Dear colleague,

The eight problems below take you from two holes on one bond to the Kugel–Khomskii Hamiltonian of $d^9$ ions, to the orbital degeneracy of its Néel state, and to a model of bilayer K₃Cu₂F₇. I use three premises.

1. The bonds run along the cubic axes $a,b,c$, with coordinates $x,y,z$. Each ion has a full, inert $t_{2g}$ shell and one hole of spin 1/2 ($\hbar=1$) in the $e_g$ doublet. The orthonormal orbitals are $u=(3z^2-r^2)/\sqrt6$ and $v=(x^2-y^2)/\sqrt2$, up to a common radial factor. The lattice is rigid, and there is no spin–orbit coupling.
2. On a nearest-neighbour bond along $\gamma$, a hole hops with amplitude $-t$, keeping its spin, between the two orbitals $\zeta_\gamma$ directed along the bond. These are $3x^2-r^2$, $3y^2-r^2$ and $3z^2-r^2$ for $\gamma=a,b,c$. A hole in the orthogonal orbital $\xi_\gamma$ does not hop on that bond.
3. Two holes on one ion interact through the intraorbital repulsion $U$ and the Hund exchange $J_H$, as written in Problem 2. I take $0\le J_H<U/3$ and $|t|\ll U-3J_H$, and I work to second order in $t$.

My abbreviations are $J=4t^2/U$ and $\eta=J_H/U$.

## Problem 1. The bond projectors

Find the projectors $p^\gamma=|\zeta_\gamma\rangle\langle\zeta_\gamma|$, their sum, and their expectation values in the hole orbital $|\theta\rangle=\cos(\theta/2)|u\rangle+\sin(\theta/2)|v\rangle$.

**Solution.** Comparing polynomials gives $\zeta_c=u$ and $\zeta_{a,b}=-\tfrac12u\pm\tfrac{\sqrt3}{2}v$, with the upper sign for $a$. In the basis $(u,v)$,

$$p^c=\begin{pmatrix}1&0\\0&0\end{pmatrix},\qquad p^{a,b}=\frac14\begin{pmatrix}1&\mp\sqrt3\\ \mp\sqrt3&3\end{pmatrix}.$$

The off-diagonal elements cancel in the sum, which is a multiple of the unit operator:

$$p^a+p^b+p^c=\frac32. \tag{1}$$

The squared overlaps of $|\theta\rangle$ with the three directed orbitals are

$$\langle p^c\rangle=\frac{1+\cos\theta}{2},\qquad \langle p^{a,b}\rangle=\frac{1+\cos(\theta\pm2\pi/3)}{2}. \tag{2}$$

## Problem 2. Two holes on one ion

A hop creates a $d^8$ ion. Find its levels for the interaction

$$H_{\rm int}=U\sum_{\alpha=u,v}\hat n_{\alpha\uparrow}\hat n_{\alpha\downarrow}+(U-2J_H)\hat n_u\hat n_v-J_H\left(2\mathbf S_u\cdot\mathbf S_v+\tfrac12\hat n_u\hat n_v\right)+J_H\left(D_u^\dagger D_v+D_v^\dagger D_u\right).$$

Here $\hat n_\alpha$ and $\mathbf S_\alpha$ are the hole number and spin in orbital $\alpha$, and $D_\alpha^\dagger=d^\dagger_{\alpha\uparrow}d^\dagger_{\alpha\downarrow}$ creates a pair of holes there. Show that the result holds in each bond basis $(\zeta,\xi)$.

**Solution.** With one hole in each orbital, $\mathbf S_u\cdot\mathbf S_v$ is $1/4$ in the triplet and $-3/4$ in the singlet, giving $U-3J_H$ and $U-J_H$. The two states with a doubly occupied orbital have diagonal energy $U$ and are coupled by $J_H$, so they split into $U\mp J_H$. I define $r_k$ as $U$ divided by the energy of level $k$.

| $k$ | Spin | Orbital function | Energy | $r_k$ |
|---|---|---|---|---|
| 1 | triplet | $uv-vu$ | $U-3J_H$ | $1/(1-3\eta)$ |
| 2 | singlet | $uv+vu$ | $U-J_H$ | $1/(1-\eta)$ |
| 3 | singlet | $uu-vv$ | $U-J_H$ | $1/(1-\eta)$ |
| 4 | singlet | $uu+vv$ | $U+J_H$ | $1/(1+\eta)$ |

A real rotation of $(u,v)$ leaves $uv-vu$ and $uu+vv$ unchanged. It mixes the other two functions, which have the same energy. You may therefore read the table with $(\zeta,\xi)$ in place of $(u,v)$ on any bond.

## Problem 3. The second-order energies of a bond

Find the energy shifts of the states with one hole on each of two neighbouring ions $i$ and $j$.

**Solution.** Each intermediate state lowers the energy by the squared hopping matrix element divided by its excitation energy. Hopping conserves the total spin, so I treat singlet and triplet separately for each orbital configuration.

*Both holes in $\xi$.* Neither hops, and the shift is zero.

*One hole in $\zeta$, one in $\xi$.* The $\zeta$ hole hops onto the other ion with a matrix element of magnitude $|t|$. It reaches level 1 in the triplet and level 2 in the singlet. The shifts are

$$-\frac{t^2}{U-3J_H}=-\frac J4r_1\quad\text{(triplet)},\qquad -\frac{t^2}{U-J_H}=-\frac J4r_2\quad\text{(singlet)}.$$

*Both holes in $\zeta$.* The Pauli principle blocks the triplet. The singlet couples with magnitude $\sqrt2|t|$ to the pair state $\zeta\zeta$ on either of the two ions. That pair state has weight $1/2$ in each of levels 3 and 4, so the shift is

$$-2\cdot2t^2\cdot\frac12\left(\frac1{U-J_H}+\frac1{U+J_H}\right)=-\frac J2(r_3+r_4).$$

In each case the returning hole must be a $\zeta$ hole, and its return restores the initial orbital configuration. The effective Hamiltonian is therefore diagonal in these states, and the shifts determine it completely.

## Problem 4. The Kugel–Khomskii Hamiltonian

Write these shifts as one operator, and extract the spin exchange constant at fixed orbitals.

**Solution.** The triplet projector is $\mathbf S_i\cdot\mathbf S_j+3/4$ and the singlet projector is $1/4-\mathbf S_i\cdot\mathbf S_j$. Let $p_i$ be the projector $p^\gamma$ of ion $i$ for the direction of the bond, and put $\tau_i=p_i-1/2$. Then $p_ip_j$ selects two $\zeta$ holes, while the mixed configurations are selected by

$$p_i(1-p_j)+(1-p_i)p_j=2\left(\tfrac14-\tau_i\tau_j\right).$$

Multiplying each shift by its projectors and adding gives

$$\boxed{\begin{aligned}H_{ij}=\frac J2\Big\{&\left[-r_1\left(\mathbf S_i\cdot\mathbf S_j+\tfrac34\right)+r_2\left(\mathbf S_i\cdot\mathbf S_j-\tfrac14\right)\right]\left(\tfrac14-\tau_i\tau_j\right)\\&+(r_3+r_4)\left(\mathbf S_i\cdot\mathbf S_j-\tfrac14\right)p_ip_j\Big\}.\end{aligned}} \tag{3}$$

Two hops that restore one hole per ion must use the same bond. The lattice Hamiltonian is thus the sum of $H_{ij}$ over bonds, each counted once.

For the remaining problems I write $s=\mathbf S_i\cdot\mathbf S_j$ and use $r_2=r_3$ together with $1/4-\tau_i\tau_j=(p_i+p_j)/2-p_ip_j$. This turns (3) into

$$H_{ij}=-\frac J4A(s)\,(p_i+p_j)+\frac J2B(s)\,p_ip_j, \tag{4}$$

$$A(s)=r_1\left(s+\tfrac34\right)-r_2\left(s-\tfrac14\right),\qquad B(s)=r_1\left(s+\tfrac34\right)+r_4\left(s-\tfrac14\right).$$

Both functions are linear, so in a product of a spin state and an orbital state you may replace $s$ by its expectation value. The coefficient of $s$ is the exchange constant, positive for antiferromagnetic coupling:

$$K_{ij}=\frac J2\left[(r_1+r_4)\langle p_ip_j\rangle-\frac{r_1-r_2}{2}\langle p_i+p_j\rangle\right]. \tag{5}$$

## Problem 5. The cubic Néel state

Take a periodic simple cubic lattice of $N$ sites in the classical Néel state, the product state with opposite spins on every bond. Show that at $\eta=0$ its energy is independent of the orbital state. Then find what $\eta>0$ changes.

**Solution.** At $\eta=0$ all $r_k$ equal 1, so $A=1$ and $B=2s+1/2$. Equation (4) becomes

$$H_{ij}=J\left(\mathbf S_i\cdot\mathbf S_j+\tfrac14\right)p_ip_j-\frac J4(p_i+p_j). \tag{6}$$

The Néel state has $\langle s\rangle=-1/4$, which removes the first term. What remains is a sum of single-site operators. Each site has two bonds along each axis, and (1) gives

$$\boxed{\frac EN=-\frac J4\cdot2\left(p^a+p^b+p^c\right)=-\frac34J.} \tag{7}$$

The spin average of the Hamiltonian is a multiple of the unit operator in orbital space. Hence (7) holds for any orbital configuration, whether uniform, staggered, disordered or entangled between sites. The degeneracy concerns the expectation value in the classical spin state: the transverse part of (6) still exchanges antiparallel spins, with the orbital-dependent amplitude $Jp_ip_j/2$.

For $\eta>0$ we have $A(-1/4)=(r_1+r_2)/2$ and $B(-1/4)=(r_1-r_4)/2$, so

$$\frac EN=-\frac38J(r_1+r_2)+\frac{J(r_1-r_4)}{4N}\sum_{\langle ij\rangle}\langle p_ip_j\rangle,\qquad r_1-r_4=\frac{4\eta}{(1-3\eta)(1+\eta)}>0.$$

By (2), the bond sum per site is $\sum_\gamma\langle p^\gamma\rangle^2=9/8$ for a uniform orbital $|\theta\rangle$. If the orthogonal orbitals $|\theta\rangle$ and $|\theta+\pi\rangle$ alternate, it is $3/2-9/8=3/8$. Hund exchange thus lifts the degeneracy, placing the alternating state below the uniform one by $3J(r_1-r_4)/16$ per site.

## Problem 6. The Néel state of a bilayer

Keep two square $ab$ layers, so that each site has four bonds in its plane and one along $c$, all with the same $t$. Add a crystal field $\Delta\sum_ip_i^c$, for which $\Delta>0$ favours a hole in $v$. Take $|\Delta|\ll U-3J_H$ and omit $\Delta$ from the energy denominators. What becomes of the degeneracy at $\eta=0$?

**Solution.** The bonds of one site now add up to $2p^a+2p^b+p^c=3-p^c$. With $n$ the site average of $\langle p^c\rangle$, that is, the weight of $3z^2-r^2$ in the hole orbital,

$$\frac EN=-\frac34J+\left(\frac J4+\Delta\right)n. \tag{8}$$

The missing bond acts as an additional crystal field $J/4$. The Néel energy is lowest with all holes in $x^2-y^2$ for $\Delta>-J/4$, and with all holes in $3z^2-r^2$ for $\Delta<-J/4$. At $\Delta=-J/4$ the full orbital degeneracy returns, at the energy $-3J/4$ per site.

## Problem 7. The bilayer with Hund exchange

For $\eta>0$, take trial states with $|\theta\rangle$ and $|-\theta\rangle$ on a checkerboard in each layer. Let the spin correlation $\langle s\rangle$ be $s_\parallel$ on the bonds in the planes and $s_\perp$ on those between them. Minimise the energy over the orbital angle for the four classical spin states with $s_\parallel,s_\perp=\pm1/4$, and for a product of singlets on the interlayer bonds.

**Solution.** The singlet product has $s_\perp=-3/4$. It has $s_\parallel=0$, because spins in different singlets are uncorrelated and have zero mean.

Both ends of an interlayer bond have $\langle p\rangle=n=(1+\cos\theta)/2$. The two ends of a bond in the plane carry the two values $\langle p^{a,b}\rangle$ of (2). Their sum is $3/2-n$, and their product is $(\cos\theta-1/2)^2/4=(n-3/4)^2$.

Per site there are two bonds in the plane and half a bond between the planes. With $A_\parallel=A(s_\parallel)$ and likewise for the other coefficients, (4) gives

$$\frac EN=J\left[-A_\parallel\left(\frac34-\frac n2\right)+B_\parallel\left(n-\frac34\right)^2\right]+\frac J4\left(-A_\perp n+B_\perp n^2\right)+\Delta n. \tag{9}$$

The derivative vanishes at

$$n^*=\frac{6B_\parallel-2A_\parallel+A_\perp-4\Delta/J}{8B_\parallel+2B_\perp}. \tag{10}$$

The denominator has the sign of the curvature. It is positive for the classical states, since $B(1/4)=r_1$ and $B(-1/4)$ are positive, and it equals $6r_1-4r_4>0$ for the singlets. The minimum therefore lies at $n^*$ if $0\le n^*\le1$, and otherwise at the nearer end of this interval.

For the Néel state, (10) reads

$$n^*=\frac35-\frac{r_1+r_2+8\Delta/J}{10(r_1-r_4)}.$$

The hole turns continuously from $x^2-y^2$ to $3z^2-r^2$ as $\Delta$ decreases through a window of width $5J(r_1-r_4)/4$. As $\eta\to0$, this window shrinks to the degeneracy point $\Delta=-J/4$ of Problem 6.

## Problem 8. A model of K₃Cu₂F₇

The formal charges K⁺ and F⁻ leave Cu²⁺, a $d^9$ ion. Represent the copper bilayer by the isolated bilayer of Problem 6, with the assumed parameters $t$ = 0.6 eV, $U$ = 8 eV and $J_H$ = 1 eV. All the numbers that follow belong to this model. Find the orbital energy scales of the Néel state. Then assume $\Delta=0$, compare the five trial states, and find the exchange constants of the lowest.

**Solution.** The parameters give $J$ = 180 meV and $\eta$ = 0.125, so that $r_1$ = 1.60, $r_2=r_3$ = 1.14 and $r_4$ = 0.889.

Without Hund exchange, the cubic Néel energy (7) would be −135 meV per site for every orbital state. By (8), the bilayer at $\Delta=0$ would favour $x^2-y^2$ over $3z^2-r^2$ by 45 meV per site. With Hund exchange, the window of mixed orbitals in the Néel state extends from $\Delta$ = −126 meV to 34.3 meV, and so contains $\Delta=0$.

At $\Delta=0$, equations (9) and (10) give:

| Spin state | $s_\parallel$ | $s_\perp$ | $n^*$ | $E/N$ (meV) |
|---|---|---|---|---|
| Néel | $-1/4$ | $-1/4$ | 0.214 | -152.82 |
| Antiferromagnetic layers, parallel along $c$ | $-1/4$ | $1/4$ | 0.164 | -152.79 |
| Ferromagnetic layers, antiparallel along $c$ | $1/4$ | $-1/4$ | 0.575 | -154.58 |
| Ferromagnet | $1/4$ | $1/4$ | 0.500 | -144.00 |
| Interlayer singlets | $0$ | $-3/4$ | 0.668 | -162.27 |

Among the four classical states, the lowest has ferromagnetic layers stacked antiparallel. The singlet product lies lower still, 9.45 meV per site below the Néel state. By the variational principle, its energy is an upper bound on the ground-state energy of (3) on the bilayer.

Its orbital angle is $\theta$ = 70.4°, for which the two ends of a bond in the plane have $\langle p\rangle$ = 0.0081 and 0.82. Their product is small enough for the negative term of (5) to dominate. The two exchange constants are

$$K_\parallel=\frac J2\left[(r_1+r_4)\left(n-\frac34\right)^2-(r_1-r_2)\left(\frac34-\frac n2\right)\right],\qquad K_\perp=\frac J2\,n\left[(r_1+r_4)n-(r_1-r_2)\right].$$

They give a ferromagnetic $K_\parallel$ = −15.6 meV and an antiferromagnetic $K_\perp$ = 72.5 meV, more than four times larger in magnitude.

If you replace one singlet by a triplet at fixed orbitals, $\langle s\rangle$ on that bond rises from $-3/4$ to $1/4$. The correlations in the planes stay zero, because the neighbouring pairs remain singlets. The lowest of the five trial states thus offers you two quantities to compare with your measurements: a $3z^2-r^2$ hole weight of 0.668 in a checkerboard of orbitals, and a mean energy of 72.5 meV for a triplet localised on one interlayer bond.

The energy per site of each trial state, minimised over $0\le n\le1$ and measured from that of the Néel state, is plotted against the crystal field $\Delta$ at $J$ = 180 meV and $\eta$ = 0.125. You can see how far the comparison rests on the assumption $\Delta=0$: the singlet product stays lowest for negative $\Delta$, but for positive $\Delta$ only up to 19 meV. Beyond this field antiferromagnetic layers take over, and their two stackings become degenerate once all holes are in $x^2-y^2$.

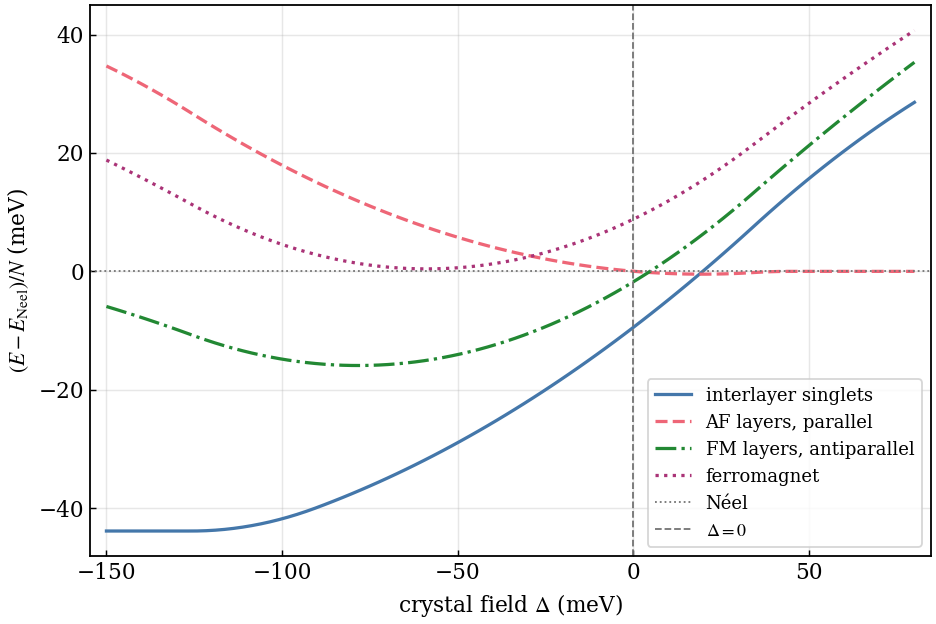

